# Range of the exchange formula in the Hubbard dimer

We compare two closed-form energies with exact diagonalisation for two electrons of opposite spin on a symmetric two-site Hubbard model (hopping $t$, on-site repulsion $U$). Energies are measured from two isolated, singly occupied sites, so the relative error is a share of the binding. With a tolerance of 10 %, the dotted line in Fig. 1(c) marks out where each formula can be used.

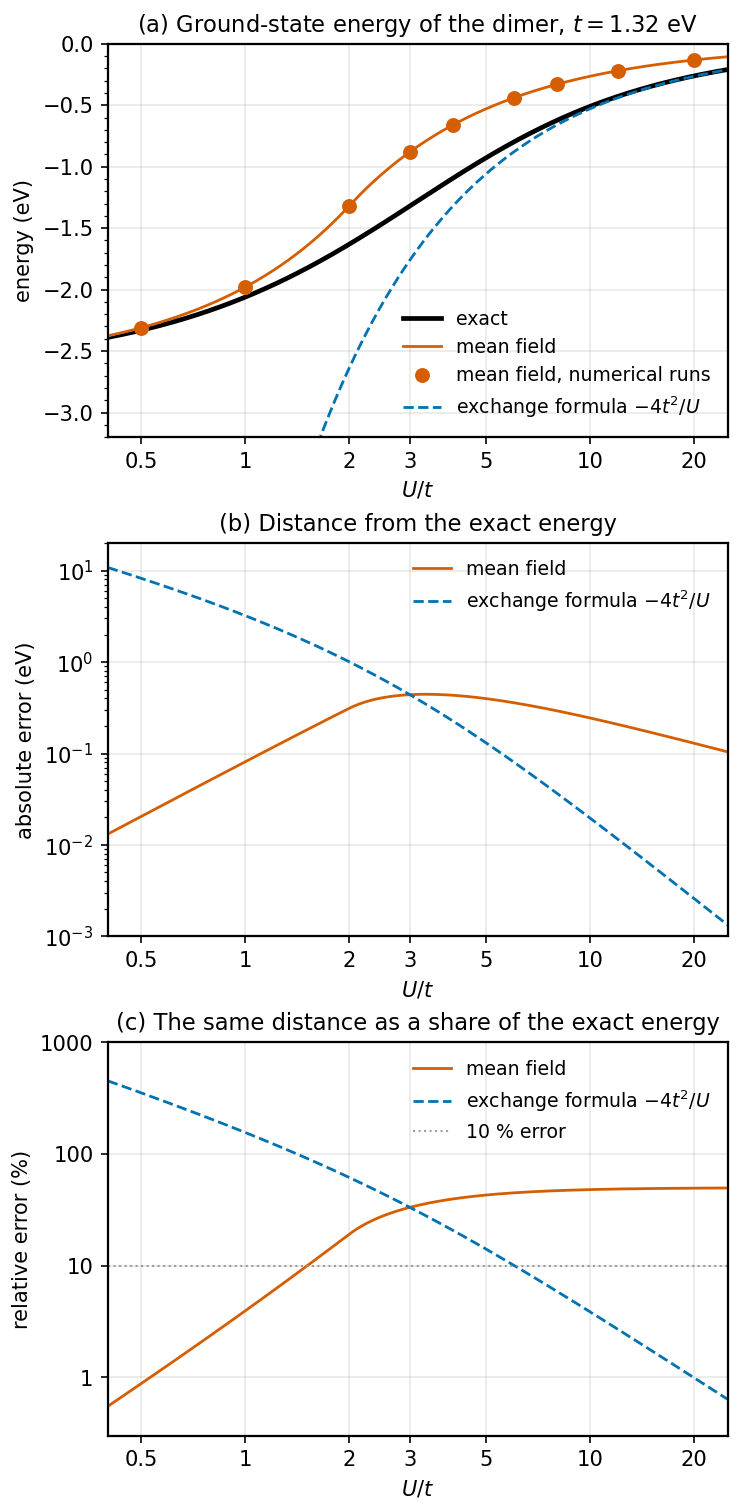

**Figure 1.** Hubbard dimer at $t = 1.32$ eV. (a) Ground-state energy: exact, collinear unrestricted mean field (line: closed form; circles: lowest of 40 random starts) and exchange formula $-4t^2/U$. (b) Absolute and (c) relative deviation from the exact energy. All horizontal axes are logarithmic.

The exchange formula meets the tolerance for $U/t \gtrsim 6$, and mean field for $U/t \lesssim 1.5$. Between these limits neither suffices; where the curves cross, both miss about a third of the exact energy, with opposite signs. The dashed curve also supplies a rule for stricter tolerances. The next term of the strong-coupling expansion is $+16t^4/U^3$, so the relative error approaches $4(t/U)^2$, and a tolerance $\delta$ requires

$$U/t \gtrsim 2/\sqrt{\delta}.$$

For $\delta = 0.01$ this gives $U/t \approx 20$, in agreement with panel (c).

Mean field does not recover at large $U$. Its absolute error shrinks beyond the maximum in (b), but its relative error levels off in (c). The height of that plateau is the share of the exchange energy carried by spin flips between the sites. The mean-field solution lacks them: above $U = 2t$ it has static, antiparallel moments, a broken symmetry absent from the exact singlet. A larger $U$ therefore improves the exchange formula, but leaves this missing share in place.

Run time: the run behind this took 8.8 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
